# How strongly does electron temperature respond to pressure, size and rate data?

**Premises and conventions.** A cylindrical discharge of radius $R$ and length $L$ is in steady state. The electron temperature $T_e$ and the ionisation energy $E_{iz}$ are both expressed in volts, so the electron thermal energy is $eT_e$ and the ratio

$$x=\frac{E_{iz}}{T_e}$$

is a pure number. The following premises hold throughout:

- The plasma is electropositive, with one species of singly charged ion of mass $M$. Electrons and ions have the same bulk density $n$.
- $T_e$, $n$ and the neutral density $n_g$ are uniform in the volume.
- Ions are made by single-step electron impact, with rate coefficient $K_{iz}=K_0e^{-E_{iz}/T_e}$ and constant $K_0$.
- Ions are lost at the walls alone. They enter the sheath at the Bohm speed $u_B=\sqrt{eT_e/M}$.
- The density at the sheath edge is $h_Ln$ at the two end faces and $h_Rn$ at the side wall. Both $h$ factors are fixed numbers.
- The gas temperature is fixed and the gas is ideal, so $n_g$ is proportional to the pressure $p$.

## Problem 1. From particle balance to an effective size

Balance the production and loss of ions. Show that the reactor's dimensions enter through a single length $d_{\text{eff}}$, and find it.

**Predict first:** if the plasma density doubles at fixed $n_g$, must $T_e$ change?

### Solution

The volume $\pi R^2L$ produces ions at the rate $n\,n_gK_{iz}\,\pi R^2L$. The end faces have total area $2\pi R^2$ and the side wall has area $2\pi RL$, so the loss rate is

$$n\,u_B\left(2\pi R^2h_L+2\pi RL\,h_R\right).$$

Both rates are proportional to $n$. It cancels, and the balance becomes

$$n_gK_{iz}(T_e)=\frac{u_B(T_e)}{d_{\text{eff}}},\qquad d_{\text{eff}}=\frac{RL}{2(Rh_L+Lh_R)}.$$

The left side is the ionisation frequency per electron, and the right side is the wall-loss frequency per ion.

**Check your prediction:** $T_e$ need not change. With $n$ gone, the balance ties $T_e$ to $n_g$, $d_{\text{eff}}$, $M$ and the rate data.

## Problem 2. One equation for one unknown

Rewrite the balance as an equation for $x$, with everything that multiplies the ionisation rate gathered in one logarithm. Decide when the equation has a unique solution with $x>1/2$.

**Predict first:** if $n_g$ rises, does $x$ rise or fall on this branch?

### Solution

Put $T_e=E_{iz}/x$ into the balance:

$$K_0n_gd_{\text{eff}}\,e^{-x}=\sqrt{\frac{eE_{iz}}{M}}\;x^{-1/2}.$$

Take the logarithm and collect the terms in $x$:

$$x-\tfrac12\ln x=\Lambda,\qquad \Lambda=\ln\frac{K_0n_gd_{\text{eff}}}{\sqrt{eE_{iz}/M}}.$$

The argument of the logarithm is dimensionless, because $K_0n_gd_{\text{eff}}$ is a speed.

The left side has the derivative $1-1/(2x)$. It therefore has its minimum, $\tfrac12(1+\ln2)$, at $x=1/2$ and increases without bound for larger $x$. For every $\Lambda$ above this minimum there is one solution with $x>1/2$, that is, with $T_e<2E_{iz}$. The rest of the text follows this branch.

**Check your prediction:** a larger $n_g$ gives a larger $\Lambda$, hence a larger $x$ and a lower $T_e$. Each electron meets more neutrals, so a smaller rate coefficient suffices to replace the ions lost.

## Problem 3. The logarithmic sensitivity

Find the fractional change in $T_e$ caused by a small fractional change in the product $K_0n_gd_{\text{eff}}$, at fixed $E_{iz}$ and $M$.

**Predict first:** the Bohm speed also depends on $T_e$. Does this dependence make the response stronger or weaker than it would be with a constant loss speed?

### Solution

Differentiate $x-\tfrac12\ln x=\Lambda$, using $dx=x\,d\ln x$:

$$\left(x-\tfrac12\right)d\ln x=d\Lambda=d\ln(K_0n_gd_{\text{eff}}).$$

At fixed $E_{iz}$, $d\ln T_e=-d\ln x$. Therefore

$$\boxed{\frac{d\ln T_e}{d\ln(K_0n_gd_{\text{eff}})}=-S,\qquad S=\frac{1}{E_{iz}/T_e-1/2}}$$

The term $E_{iz}/T_e$ comes from the Arrhenius exponent, and the $1/2$ comes from $u_B\propto T_e^{1/2}$.

**Check your prediction:** a constant loss speed would remove the $1/2$ and give the magnitude $T_e/E_{iz}$. The actual magnitude is

$$S=\frac{T_e/E_{iz}}{1-T_e/(2E_{iz})},$$

which is larger. When $T_e$ falls, the wall loss falls too, so $T_e$ has to fall further before production matches loss. The ratio of $S$ to $T_e/E_{iz}$ tends to 1 as $E_{iz}/T_e\to\infty$.

A small fractional error in the product is reduced in $T_e$ when $S<1$, which means $E_{iz}/T_e>3/2$.

## Problem 4. Which errors are reduced?

Split the result into separate sensitivities to pressure, $K_0$, $R$, $L$ and $E_{iz}$. In each case hold the other quantities fixed.

**Predict first:** is an error in the ionisation energy reduced in the same way as an error in $K_0$?

### Solution

**Pressure and prefactor.** Both $n_g$ and $K_0$ enter the product to the first power, and $n_g\propto p$. Hence

$$\frac{\partial\ln T_e}{\partial\ln p}=\frac{\partial\ln T_e}{\partial\ln K_0}=-S.$$

**Dimensions.** Differentiate $\ln d_{\text{eff}}=\ln R+\ln L-\ln(Rh_L+Lh_R)-\ln2$:

$$f_R=\frac{\partial\ln d_{\text{eff}}}{\partial\ln R}=\frac{Lh_R}{Rh_L+Lh_R},\qquad
f_L=\frac{\partial\ln d_{\text{eff}}}{\partial\ln L}=\frac{Rh_L}{Rh_L+Lh_R}.$$

These are the shares of the ion loss that go to the side wall and to the end faces. The sensitivities of $T_e$ are $-f_RS$ and $-f_LS$. Because $f_R+f_L=1$, scaling both dimensions by the same factor has the same effect as scaling the pressure by that factor.

**Ionisation energy.** Here it is simplest to return to the logarithm of the balance before $x$ was introduced:

$$\ln(K_0n_gd_{\text{eff}})-\frac{E_{iz}}{T_e}-\tfrac12\ln T_e=\text{constant}.$$

The constant contains $e$ and $M$, with $T_e$ measured in a fixed unit. Vary $E_{iz}$ and $T_e$ while the first term stays fixed:

$$-x\,d\ln E_{iz}+\left(x-\tfrac12\right)d\ln T_e=0
\quad\Rightarrow\quad
\frac{\partial\ln T_e}{\partial\ln E_{iz}}=\frac{x}{x-1/2}=xS.$$

**Check your prediction:** the two errors behave differently. On the branch $x>1/2$ the factor $xS$ exceeds 1, so a small fractional error in $E_{iz}$ is amplified. The reduction found in Problem 3 applies to errors that multiply the rate by a constant, not to errors in its exponent.

## Problem 5. From a small change to a doubling

The product $K_0n_gd_{\text{eff}}$ is multiplied by a finite factor $r>1$, which takes the state from $(x_1,T_1)$ to $(x_2,T_2)$. Find the equation for $x_2$, bound the new temperature, and obtain the second-order correction to the local power law $T_2\approx T_1r^{-S_1}$.

**Predict first:** does this power law put $T_2$ too high or too low?

### Solution

The factor $r$ adds $\ln r$ to $\Lambda$, so

$$x_2-\tfrac12\ln x_2=x_1-\tfrac12\ln x_1+\ln r,\qquad T_2=\frac{E_{iz}}{x_2}.$$

Along the way $x$ rises, and $S=1/(x-1/2)$ falls from $S_1$ to $S_2$. Integrating $d\ln T_e=-S\,d\Lambda$ over the interval $\ln r$ therefore gives

$$T_1r^{-S_1}<T_2<T_1r^{-S_2}.$$

**Check your prediction:** the power law with the initial sensitivity puts $T_2$ too low, since it ignores the weakening of the response as the plasma cools.

For the correction, Problem 3 gives $dx/d\Lambda=xS$, while $dS/dx=-S^2$. Thus

$$\frac{d^2\ln T_e}{d\Lambda^2}=-\frac{dS}{dx}\frac{dx}{d\Lambda}=xS^3,$$

and the Taylor expansion is

$$\ln\frac{T_2}{T_1}=-S_1\ln r+\tfrac12x_1S_1^3(\ln r)^2+O\!\left((\ln r)^3\right).$$

The second-order term is positive, in agreement with the bound.

## Problem 6. Doubling the pressure in an atomic hydrogen source

A source contains ground-state hydrogen atoms as its neutrals and H⁺ as its ions. It runs at $T_1=$ 4 V. The pressure is then doubled at fixed gas temperature, dimensions and $h$ factors. Find the new electron temperature, and verify the particle balance for a model reactor.

**Predict first:** will $T_e$ halve, or fall by less?

### Solution

**Step 1: ionisation energy.** The nonrelativistic Coulomb model of the atom, with the reduced mass of electron and proton, gives

$$E_{iz}=\frac{E_h}{2e(1+m_e/m_p)},$$

where $E_h$ is the Hartree energy. Its value is 13.60 V. The model uses this energy in the Arrhenius exponent.

**Step 2: local sensitivity.** At the starting point $x_1=$ 3.40, and therefore $S_1=$ 0.345. The simpler ratio $T_1/E_{iz}$ is 0.294. A small fractional rise in pressure thus produces a fractional fall in $T_e$ that is 0.345 times as large.

**Step 3: finite change.** With $r=2$, the equation of Problem 5 has the solution $x_2=$ 4.20. The new temperature is

$T_2=$ **3.24 V**,

a fall of 19.0%. The approximations compare as follows:

| Method | $T_2$ (V) |
|---|---|
| Power law with $S_1$ (lower bound) | 3.15 |
| Second-order expansion | 3.26 |
| Solution of the balance | 3.24 |
| Power law with $S_2$ (upper bound) | 3.32 |

The second-order term brings the estimate closer to the solution.

The plot below shows $T_2$ against the factor $r$ by which the pressure is raised, starting from $T_1=$ 4 V with the dimensions, $h$ factors and gas temperature fixed. As $r$ grows, the power law with $S_1$ falls increasingly below the solution of the balance, while the second-order expansion drifts above it.

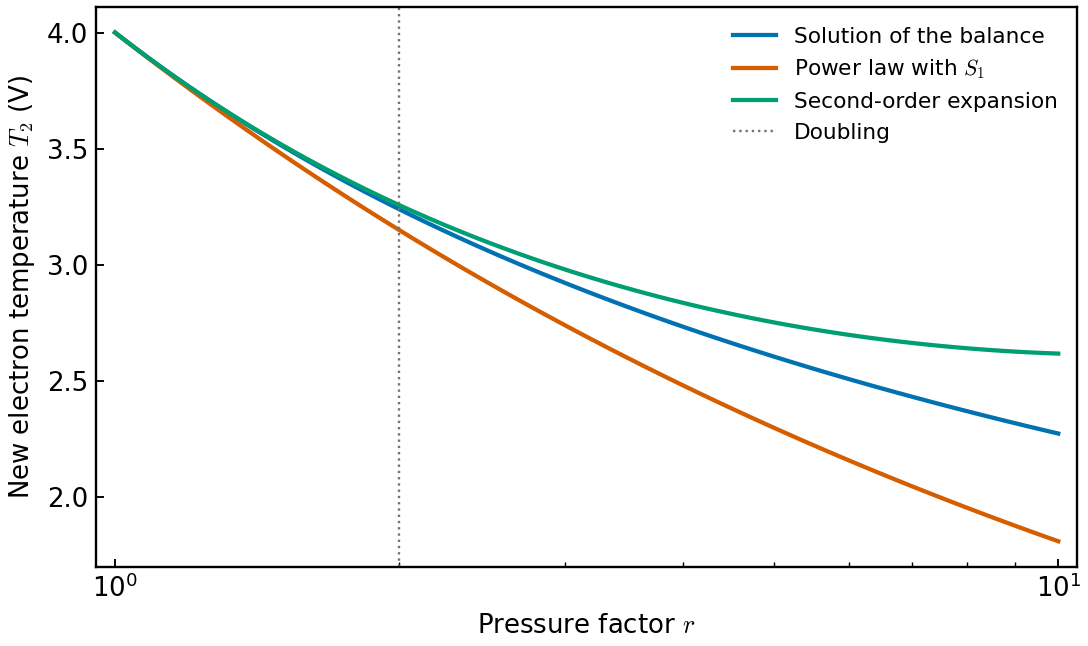

**Check your prediction:** $T_e$ falls by less than half. The exponential lets a modest fall in temperature offset the doubled gas density.

**Step 4: verify the balance.** The result for $T_2$ needed neither $K_0$ nor $d_{\text{eff}}$, because the starting temperature fixes their combination with $n_g$. To see the two frequencies themselves, take a model reactor with these assumed parameters: $K_0=$ 10⁻¹⁴ m³/s, $R=$ 10 cm, $L=$ 20 cm, $h_L=$ 0.2 and $h_R=$ 0.15. They give $d_{\text{eff}}=$ 20 cm. The balance at $T_1$ then requires $n_g=$ 2.93 × 10²⁰ m⁻³.

| State | $n_gK_{iz}$ (s⁻¹) | $u_B/d_{\text{eff}}$ (s⁻¹) |
|---|---|---|
| Before doubling | 9.79 × 10⁴ | 9.79 × 10⁴ |
| After doubling | 8.81 × 10⁴ | 8.81 × 10⁴ |

Production and loss agree in both states. The rate coefficient falls to 0.450 of its initial value. This is below one half, because the Bohm speed has fallen as well.

**Step 5: compare the input errors.** For the same model reactor at $T_1$, raise each input separately by 10%. The sensitivities of Problem 4 give these first-order changes:

| Input raised | Change in $T_e$ (%) |
|---|---|
| Pressure $p$ | −3.45 |
| Prefactor $K_0$ | −3.45 |
| Radius $R$ | −2.07 |
| Length $L$ | −1.38 |
| Ionisation energy $E_{iz}$ | 11.7 |

**One last prediction:** suppose that doubling the pressure also multiplies both $h$ factors by a common number $q<1$. Where does $T_e$ end up?

Since $d_{\text{eff}}$ is inversely proportional to a common factor in $h_L$ and $h_R$, the product $K_0n_gd_{\text{eff}}$ now rises by $r=2/q$ instead of 2. The equation of Problem 5 then gives a larger $x_2$, and $T_e$ ends below the value found for fixed $h$ factors.